\section*{Morse oscillator: levels, well depth and number of bound states}

\subsection*{Statement}

A diatomic molecule with atomic masses $m_1$, $m_2$ and reduced mass $\mu=m_1m_2/(m_1+m_2)$ vibrates in the Morse potential
\begin{equation}
V(r)=hcD_e\left[1-e^{-a(r-r_e)}\right]^2 .
\label{eq:V}
\end{equation}
Here $r$ is the internuclear distance, $r_e$ its equilibrium value, $a>0$ an inverse length and $D_e>0$ the well depth. The quantities $D_e$, $G$, $\omega_e$, $\omega_ex_e$ and $B_e$ are wavenumbers, which become energies on multiplication by $hc$. The term value $G$ is counted from the minimum of $V$, so the dissociation limit lies at $G=D_e$. Three premises are made.

\begin{itemize}
\item[(P1)] The nuclei move nonrelativistically on the single curve \eqref{eq:V}, without coupling to other electronic states.
\item[(P2)] The angular momentum is $J=0$ and there is no centrifugal term. The function $u(r)$, equal to $r$ times the radial wavefunction, then obeys
\begin{equation}
-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+V(r)\,u=hcG\,u .
\label{eq:radial}
\end{equation}
\item[(P3)] Equation \eqref{eq:radial} is extended to the whole line $-\infty<r<\infty$, and square integrability on that line replaces the condition $u(0)=0$. A bound state is a square-integrable solution with $G<D_e$.
\end{itemize}

Under these premises the bound levels are nondegenerate and are given, with no higher powers of $v+\frac12$, by
\begin{equation}
G(v)=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2,
\qquad v=0,1,\dots,v_{\max}.
\label{eq:G}
\end{equation}
The constants are
\begin{equation}
\omega_e=\frac{a}{2\pi c}\sqrt{\frac{2hcD_e}{\mu}},\qquad
\omega_ex_e=\frac{\hbar^2a^2}{2\mu hc}=B_e\,(ar_e)^2,
\label{eq:const}
\end{equation}
where $B_e=\hbar^2/(2\mu r_e^2hc)$ is the equilibrium rotational constant. The well depth is
\begin{equation}
D_e=\frac{\omega_e^2}{4\,\omega_ex_e}.
\label{eq:De}
\end{equation}
The highest quantum number $v_{\max}$ is the largest integer strictly below $\omega_e/(2\omega_ex_e)-\frac12$, and the number of bound states is
\begin{equation}
N=v_{\max}+1=\left\lceil\frac{\omega_e}{2\,\omega_ex_e}-\frac12\right\rceil ,
\label{eq:N}
\end{equation}
where $\lceil z\rceil$ is the smallest integer not less than $z$. For $\omega_e\le\omega_ex_e$ the well holds no bound state.

\subsection*{Reduced form of the problem}

Both derivations start from the same dimensionless equation. Define
\begin{equation}
x=a(r-r_e),\qquad W=\frac{\hbar^2a^2}{2\mu hc},\qquad
\lambda=\frac{\sqrt{2\mu hcD_e}}{a\hbar},\qquad
\varepsilon=\frac{G-D_e}{W},
\label{eq:scale}
\end{equation}
so that $D_e=\lambda^2W$. Write $u(r)=\sqrt a\,\psi(x)$, which gives $u$ and $\psi$ the same norm. Subtracting $hcD_e\,u$ from both sides of \eqref{eq:radial} and dividing by $hcW$ yields
\begin{equation}
H\psi\equiv-\frac{d^2\psi}{dx^2}+\lambda^2\left(e^{-2x}-2e^{-x}\right)\psi=\varepsilon\psi .
\label{eq:H}
\end{equation}
The equation has real coefficients, so $\psi$ is taken real. Bound states have $\varepsilon<0$. Each derivation will show that the complete list of negative eigenvalues is
\begin{equation}
\varepsilon_v=-s_v^2,\qquad s_v=\lambda-v-\tfrac12>0,\qquad v=0,1,2,\dots
\label{eq:eps}
\end{equation}

This list contains the whole statement. Inserting it in $G=D_e+W\varepsilon$ gives
\begin{equation}
G(v)=W\left[\lambda^2-\left(\lambda-v-\tfrac12\right)^2\right]
=2\lambda W\left(v+\tfrac12\right)-W\left(v+\tfrac12\right)^2 ,
\label{eq:expand}
\end{equation}
which is \eqref{eq:G} with
\begin{equation}
\omega_e=2\lambda W,\qquad \omega_ex_e=W,\qquad
\lambda=\frac{\omega_e}{2\,\omega_ex_e}.
\label{eq:ident}
\end{equation}
With the definitions \eqref{eq:scale} these are the constants \eqref{eq:const}; the form $B_e(ar_e)^2$ follows on multiplying and dividing $W$ by $r_e^2$. Since $V''(r_e)=2hcD_ea^2$, the constant $\omega_e$ equals the harmonic wavenumber $\sqrt{V''(r_e)/\mu}/(2\pi c)$. Further, $\omega_e^2/(4\omega_ex_e)=\lambda^2W=D_e$, which is \eqref{eq:De}. Finally, $s_v>0$ means $v<\lambda-\frac12$, and the number of nonnegative integers that satisfy this inequality is \eqref{eq:N}.

\subsection*{First derivation: series solution of the differential equation}

\paragraph{Change of variable.}
Put $y=2\lambda e^{-x}$. Large separations correspond to $y\to0$ and the repulsive side to $y\to\infty$. Because $d/dx=-y\,d/dy$, the squared norm is $\int_0^\infty\psi^2\,dy/y$. The potential term in \eqref{eq:H} becomes $y^2/4-\lambda y$. With $\varepsilon=-s^2$, $s>0$, and primes denoting derivatives with respect to $y$,
\begin{equation}
y^2\psi''+y\psi'+\left(\lambda y-\frac{y^2}{4}-s^2\right)\psi=0 .
\label{eq:y}
\end{equation}

\paragraph{Condition at large separation.}
The point $y=0$ is a regular singular point with exponents $\pm s$. By the Frobenius theorem one solution is $y^s$ times a power series, and every solution independent of it behaves as $y^{-s}$ when $y\to0$. The integral of $y^{-2s-1}$ diverges at the origin, so a bound state must be the solution with exponent $+s$.

The same analysis excludes square-integrable solutions at and above the dissociation limit. For $\varepsilon=0$ two independent solutions behave as $1$ and $\ln y$, and for $\varepsilon=q^2>0$ as $\cos(q\ln y)$ and $\sin(q\ln y)$. In either case no nonzero combination is square integrable with the weight $1/y$.

\paragraph{Reduction to Kummer's equation.}
Set
\begin{equation}
\psi=y^se^{-y/2}F(y),\qquad F(0)=1 .
\label{eq:ansatz}
\end{equation}
Applying $y\,d/dy$ twice gives
\begin{equation}
y^2\psi''+y\psi'=y^se^{-y/2}\left\{y^2F''+(2s+1-y)\,yF'
+\left[\left(s-\frac y2\right)^2-\frac y2\right]F\right\}.
\end{equation}
In \eqref{eq:y} the terms $s^2F$ and $y^2F/4$ cancel, and the remaining coefficient of $F$ is $(\lambda-s-\frac12)y$. Division by $y^{s+1}e^{-y/2}$ leaves Kummer's equation,
\begin{equation}
yF''+(b-y)F'-\alpha F=0,\qquad \alpha=s+\tfrac12-\lambda,\qquad b=2s+1 .
\label{eq:kummer}
\end{equation}
For $F=\sum_{k\ge0}f_ky^k$ with $f_0=1$, the coefficient of $y^k$ in \eqref{eq:kummer} vanishes when
\begin{equation}
f_{k+1}=\frac{\alpha+k}{(k+1)(b+k)}\,f_k .
\label{eq:rec}
\end{equation}
Since $b>1$, no denominator is zero. By the ratio test the series converges for all $y$; its sum is the confluent hypergeometric function $M(\alpha,b,y)$.

\paragraph{Condition on the repulsive side.}
Suppose that $\alpha$ is neither zero nor a negative integer, so that no $f_k$ vanishes. The ratio $(\alpha+k)/(b+k)$ tends to 1 and therefore exceeds $3/4$ from some index $K$ on. For $k\ge K$ all coefficients then have the same sign and satisfy $|f_k|\ge C\,(3/4)^k/k!$ with a constant $C>0$. Summation gives
\begin{equation}
|F(y)|\ge C\,e^{3y/4}-P(y),
\end{equation}
where the polynomial $P$ accounts for the terms with $k<K$. Thus $|\psi|$ grows at least as fast as $y^se^{y/4}$ and is not square integrable.

A bound state consequently requires $\alpha=-v$ with $v=0,1,2,\dots$ Conversely, for $\alpha=-v$ the recurrence \eqref{eq:rec} stops at degree $v$. The integrand $\psi^2/y$ then decays exponentially at infinity and behaves as $y^{2s-1}$ at the origin, where it is integrable because $s>0$. The condition $\alpha=-v$ reads
\begin{equation}
s=\lambda-v-\tfrac12>0 ,
\end{equation}
and each such value belongs to one solution, up to a constant factor. This proves \eqref{eq:eps}, and through \eqref{eq:expand} and \eqref{eq:ident} the levels, the well depth and the count.

\paragraph{Eigenfunctions.}
The polynomial $M(-v,\beta+1,y)$ is proportional to the associated Laguerre polynomial $L_v^{(\beta)}(y)$, here with $\beta=2s_v$ and the convention $L_1^{(\beta)}=\beta+1-y$. To normalise it, use the identity $L_v^{(\beta)}=\sum_{k=0}^vL_k^{(\beta-1)}$. For $\beta>0$ the polynomials on the right are orthogonal with the weight $y^{\beta-1}e^{-y}$ and have squared norms $\Gamma(k+\beta)/k!$. Hence
\begin{equation}
\int_0^\infty y^{\beta-1}e^{-y}\left[L_v^{(\beta)}(y)\right]^2dy
=\sum_{k=0}^v\frac{\Gamma(k+\beta)}{k!}
=\frac{\Gamma(v+\beta+1)}{\beta\,v!},
\end{equation}
where the last equality follows by induction on $v$. Since $v+2s_v+1=2\lambda-v$, the normalised eigenfunctions are
\begin{equation}
\psi_v=\left[\frac{2s_v\,v!}{\Gamma(2\lambda-v)}\right]^{1/2}
y^{s_v}e^{-y/2}L_v^{(2s_v)}(y).
\label{eq:psi}
\end{equation}

\subsection*{Second derivation: factorisation of the Hamiltonian}

\paragraph{A family of operators.}
Keep $\lambda$ fixed and define, for every real $p$,
\begin{equation}
H_p=-\frac{d^2}{dx^2}+\lambda^2e^{-2x}-\lambda(2p+1)e^{-x}.
\label{eq:Hp}
\end{equation}
The operator $H$ of \eqref{eq:H} is the member with $p=p_0\equiv\lambda-\frac12$. Introduce also
\begin{equation}
A_p=\frac{d}{dx}+g_p,\qquad A_p^\dagger=-\frac{d}{dx}+g_p,\qquad
g_p=p-\lambda e^{-x}.
\end{equation}
The product $A_p^\dagger A_p$ equals $-d^2/dx^2+g_p^2-dg_p/dx$, and the product in the opposite order has $+dg_p/dx$ as its last term. With $g_p^2=p^2-2p\lambda e^{-x}+\lambda^2e^{-2x}$ and $dg_p/dx=\lambda e^{-x}$,
\begin{equation}
A_p^\dagger A_p=H_p+p^2,\qquad A_pA_p^\dagger=H_{p-1}+p^2 .
\label{eq:fact}
\end{equation}
Reversing the factors thus reproduces the family with $p$ lowered by one, a property called shape invariance. Grouping the triple products $A_pA_p^\dagger A_p$ and $A_p^\dagger A_pA_p^\dagger$ in both possible ways gives
\begin{equation}
A_pH_p=H_{p-1}A_p,\qquad A_p^\dagger H_{p-1}=H_pA_p^\dagger .
\label{eq:inter}
\end{equation}

\paragraph{Boundary terms.}
Let $\psi$ be a square-integrable eigenfunction of any $H_p$ with $\varepsilon<0$. The potential in \eqref{eq:Hp} tends to zero for $x\to+\infty$ and to $+\infty$ for $x\to-\infty$. In each tail it therefore exceeds $\varepsilon$ by at least some $\kappa^2>0$, and by the comparison theorem for second-order equations $\psi$ decays at least as fast as $e^{-\kappa|x|}$. In the left tail $\kappa$ can be chosen arbitrarily large, so $e^{-x}\psi$ and $e^{-2x}\psi$ decay there as well. The differential equation then shows that the second derivative of $\psi$ decays exponentially, and one integration shows the same for the first. Hence the first-order operators map $\psi$ to square-integrable functions, and integration by parts produces no boundary terms. Below, $\langle\cdot,\cdot\rangle$ and $\|\cdot\|$ denote the scalar product and norm on the $x$ axis.

\paragraph{Step 1: no negative eigenvalue for $p\le0$.}
From \eqref{eq:Hp} and \eqref{eq:fact}, $H_p=A_0^\dagger A_0-2p\lambda e^{-x}$. An eigenfunction with $\varepsilon<0$ would satisfy
\begin{equation}
\varepsilon\|\psi\|^2=\|A_0\psi\|^2-2p\lambda\int_{-\infty}^{\infty}e^{-x}\psi^2\,dx .
\end{equation}
For $p\le0$ the right side is nonnegative, which is a contradiction.

\paragraph{Step 2: the lowest eigenvalue for $p>0$.}
For an eigenfunction of $H_p$ with $\varepsilon<0$, the first relation in \eqref{eq:fact} gives
\begin{equation}
\|A_p\psi\|^2=(\varepsilon+p^2)\|\psi\|^2 .
\label{eq:norm}
\end{equation}
Thus $\varepsilon\ge-p^2$, and equality is equivalent to $A_p\psi=0$. This first-order equation has, up to a factor, the single solution
\begin{equation}
\phi_p(x)=\exp\left(-px-\lambda e^{-x}\right).
\label{eq:phi}
\end{equation}
The function $\phi_p$ decays faster than any exponential on the left and behaves as $e^{-px}$ on the right, so it is square integrable for $p>0$. The lowest eigenvalue of $H_p$ is therefore $-p^2$, and it is nondegenerate.

\paragraph{Step 3: the remaining eigenvalues.}
Let $p>0$ and $H_p\psi=\varepsilon\psi$ with $-p^2<\varepsilon<0$. By \eqref{eq:norm} the function $A_p\psi$ is not zero, and by \eqref{eq:inter} it is an eigenfunction of $H_{p-1}$ with the same eigenvalue.

Conversely, let $\chi$ be an eigenfunction of $H_{p-1}$ with $\varepsilon<0$. The second relation in \eqref{eq:fact} gives
\begin{equation}
\|A_p^\dagger\chi\|^2=(\varepsilon+p^2)\|\chi\|^2 .
\end{equation}
The solutions of $A_p^\dagger\chi=0$ are multiples of $1/\phi_p$, which is not square integrable. Hence $A_p^\dagger\chi\ne0$ and $\varepsilon>-p^2$, and by \eqref{eq:inter} $A_p^\dagger\chi$ is an eigenfunction of $H_p$ with eigenvalue $\varepsilon$. The two maps applied in succession multiply a function by the nonzero number $\varepsilon+p^2$, so they pair the eigenfunctions one to one.

\paragraph{Step 4: iteration.}
Let $S_p$ be the set of negative eigenvalues of $H_p$. Steps 1 to 3 state that
\begin{equation}
S_p=\{-p^2\}\cup S_{p-1}\quad(p>0),\qquad S_p=\emptyset\quad(p\le0),
\end{equation}
where $-p^2$ lies below every element of $S_{p-1}$. Start from $p_0=\lambda-\frac12$. Each application of the first rule supplies one nondegenerate eigenvalue and lowers $p$ by one. The process ends after $\lceil p_0\rceil$ applications, when $p$ is no longer positive and the second rule shows that nothing remains. The negative eigenvalues of $H$ are therefore
\begin{equation}
\varepsilon_v=-(p_0-v)^2=-\left(\lambda-v-\tfrac12\right)^2,\qquad 0\le v<\lambda-\tfrac12 .
\end{equation}
This is \eqref{eq:eps} again, and \eqref{eq:expand} and \eqref{eq:ident} turn it into \eqref{eq:G}--\eqref{eq:N}.

\paragraph{Eigenfunctions.}
Climbing back through the family gives, for $v\ge1$,
\begin{equation}
\psi_v\propto A_{p_0}^\dagger A_{p_0-1}^\dagger\cdots A_{p_0-v+1}^\dagger\,\phi_{p_0-v},
\end{equation}
while $\psi_0\propto\phi_{p_0}$. In terms of $y=2\lambda e^{-x}$, the function $\phi_p$ is proportional to $y^pe^{-y/2}$, and
\begin{equation}
A_{p_0}^\dagger\phi_{p_0-1}=(2p_0-1-y)\,\phi_{p_0-1}=L_1^{(2s_1)}(y)\,\phi_{s_1}.
\end{equation}
Both $\psi_0$ and $\psi_1$ agree with \eqref{eq:psi}.

\subsection*{What each route assumes}

\paragraph{Common premises.}
Both routes use (P1) and (P2) to obtain a reduced potential made of $e^{-x}$ and $e^{-2x}$ alone. A centrifugal term would add $J(J+1)/(x+ar_e)^2$ to \eqref{eq:H}, which is not of that form. Neither route expands in the displacement or in $1/\lambda$, so both hold for every $\lambda>0$ and up to the last bound level. Under (P3) the distance $r_e$ merely fixes the origin of $x$. It drops out of the levels, as it does from the product $B_e(ar_e)^2$.

\paragraph{The series route.}
This route relies on the Frobenius theorem at $y=0$ and on the two-term recurrence \eqref{eq:rec}, which makes the growth at infinity calculable. The Laguerre identities serve for the normalisation and are not needed for the levels. The two ends of the line have separate roles: the repulsive side forces the series to terminate and so quantises $s$, while the side of large separation demands $s>0$ and so limits the number of states.

Premise (P3) enters at the termination step. If the condition $u(0)=0$ is imposed instead, everything up to \eqref{eq:rec} is unchanged, and the levels follow from the positive roots $s$ of
\begin{equation}
M\left(s+\tfrac12-\lambda,\;2s+1,\;y_0\right)=0,\qquad y_0=2\lambda e^{ar_e}.
\end{equation}
A function that vanishes at $r=0$, continued by zero to $r<0$, is an admissible trial function on the whole line. By the min--max principle each level of the half-line problem therefore lies at or above the corresponding $G(v)$, and that problem has at most $N$ bound states.

\paragraph{The factorisation route.}
This route needs no series and no special functions. It relies on the shape invariance \eqref{eq:fact}, on the positivity of the norm, and on the absence of boundary terms, which makes $A_p^\dagger$ the adjoint of $A_p$. Quantisation comes from the unit step in $p$. The finite count comes from Step 1, and the completeness of the list from the pairing in Step 3.

Premise (P3) enters through that pairing. For an eigenfunction that vanishes at $x_0=-ar_e$, the value of $A_p\psi$ at $x_0$ equals $d\psi/dx$ there. This derivative is not zero, since otherwise $\psi$ would vanish identically. The operator $A_p$ thus does not preserve the condition $u(0)=0$, and the iteration requires the whole line.

\subsection*{Well depth from an absorption progression}

Consider absorption from one fixed lower level into the levels $v$ of an excited electronic state that obeys (P1)--(P3). Define the band origin $\tilde\nu_v$ as the difference of the upper and lower $J=0$ term values, so that $\tilde\nu_v=\tilde\nu_0+G(v)-G(0)$. By \eqref{eq:G} the spacings are linear in $v$:
\begin{equation}
\Delta_v=\tilde\nu_{v+1}-\tilde\nu_v=\omega_e-2\omega_ex_e(v+1)=W(2s_v-1).
\label{eq:spacing}
\end{equation}
Level $v$ lies $Ws_v^2$ below the dissociation limit, and \eqref{eq:spacing} gives $s_v=(\Delta_v+W)/(2W)$. Three consecutive origins therefore determine both constants and the wavenumber $\tilde\nu_{\lim}$ at which the limit is reached:
\begin{equation}
\begin{aligned}
\omega_ex_e&=W=\tfrac12(\Delta_v-\Delta_{v+1}),\\
\omega_e&=\Delta_v+2(v+1)W,\\
\tilde\nu_{\lim}&=\tilde\nu_v+\frac{(\Delta_v+W)^2}{4W}.
\end{aligned}
\label{eq:invert}
\end{equation}
Equations \eqref{eq:De} and \eqref{eq:N} then give $D_e$ and $N$. The values of $\omega_ex_e$ and $\tilde\nu_{\lim}$ do not depend on how the three bands are numbered. Assigning quantum numbers too high by one, however, raises the inferred $\lambda$ and $N$ by one and the inferred $D_e$ by $(2\lambda+1)W=\omega_e+\omega_ex_e$.

The dissociation energy from the lowest level, expressed as a wavenumber, is
\begin{equation}
D_0=D_e-G(0)=W\left(\lambda-\tfrac12\right)^2=\tilde\nu_{\lim}-\tilde\nu_0 .
\end{equation}
The sum of all spacings between bound levels is $G(v_{\max})-G(0)$ and falls short of $D_0$ by $Ws_{v_{\max}}^2$. Since $0<s_{v_{\max}}\le1$, this remainder is positive and at most $\omega_ex_e$.

\paragraph{A model halogen process gas.}
Take a model excited state of a molecule with two atoms of mass 34.969 amu, that of $^{35}$Cl. Its assumed parameters are $D_e=$ 3000 cm$^{-1}$, $a=$ 2.3 \AA$^{-1}$, $r_e=$ 2.4 \AA{} and $\tilde\nu_0=$ 17500 cm$^{-1}$; all the following values belong to this model.

The rotational constant is $B_e=$ 0.1674 cm$^{-1}$, and \eqref{eq:const} gives $\omega_e=$ 247.39 cm$^{-1}$ and $\omega_ex_e=$ 5.100 cm$^{-1}$. Then $\lambda=$ 24.253, so that $v_{\max}=$ 23 and there are 24 bound states. The table lists selected levels and the bands that end on them.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$v$ & $G$ (cm$^{-1}$) & $D_e-G$ (cm$^{-1}$) & $\tilde\nu_v$ (cm$^{-1}$) & $1/\tilde\nu_v$ (nm)\\
\hline
0 & 122.42 & 2877.58 & 17500.00 & 571.4\\
10 & 2035.33 & 964.67 & 19412.91 & 515.1\\
11 & 2170.52 & 829.48 & 19548.10 & 511.6\\
12 & 2295.50 & 704.50 & 19673.08 & 508.3\\
23 & 2997.11 & 2.89 & 20374.69 & 490.8\\
\hline
\end{tabular}
\end{center}

The bands $v=10$, 11 and 12 have the spacings $\Delta_{10}=$ 135.19 cm$^{-1}$ and $\Delta_{11}=$ 124.99 cm$^{-1}$. Inserted without rounding in \eqref{eq:invert} and \eqref{eq:De}, they return the assumed well depth and give $\tilde\nu_{\lim}=$ 20377.6 cm$^{-1}$, so that $D_0=$ 2877.6 cm$^{-1}$. Numbering them too high by one would raise the inferred depth by 252.5 cm$^{-1}$.

The last level has $s_{v_{\max}}=$ 0.753, which exceeds $\frac12$. By \eqref{eq:spacing} the polynomial \eqref{eq:G} therefore still rises from $v_{\max}$ to $v_{\max}+1$, where it takes the value 2999.69 cm$^{-1}$, below $D_e$. No state belongs to this value, because its $s_v$ is negative and $y^{s_v}e^{-y/2}$ is not square integrable with the weight $1/y$. The number of levels is fixed by the condition $v<\lambda-\frac12$, and a positive spacing computed from \eqref{eq:spacing} does not establish a further level.

The quantum number $v$ is varied continuously in the plot of the polynomial \eqref{eq:G} and its harmonic term, for $\omega_e=$ 247.39 cm$^{-1}$ and $\omega_ex_e=$ 5.100 cm$^{-1}$, with points marking the 24 bound levels. The levels fall increasingly below the harmonic line and crowd together in energy as they approach $D_e$. The parabola touches this limit at its vertex, $v=\lambda-\frac12=$ 23.75, and its descending branch carries no states.

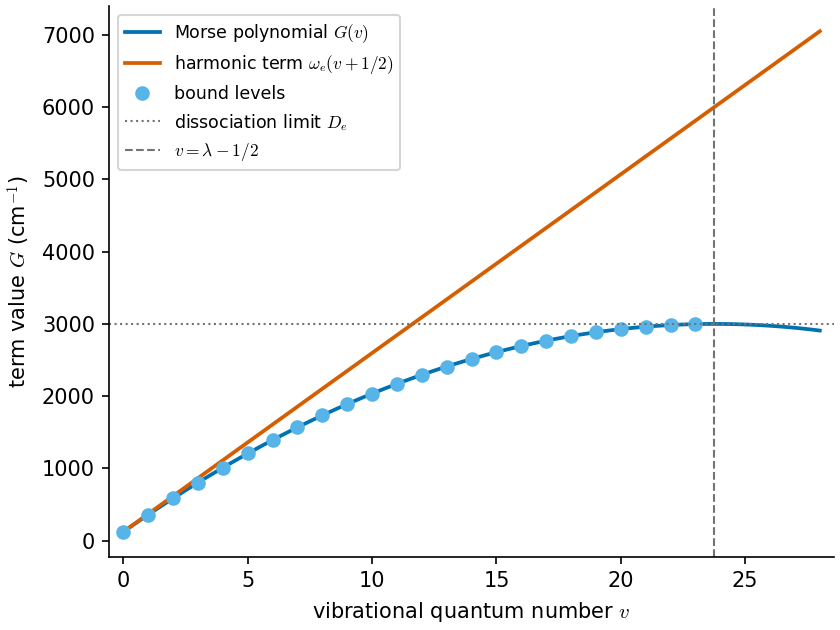

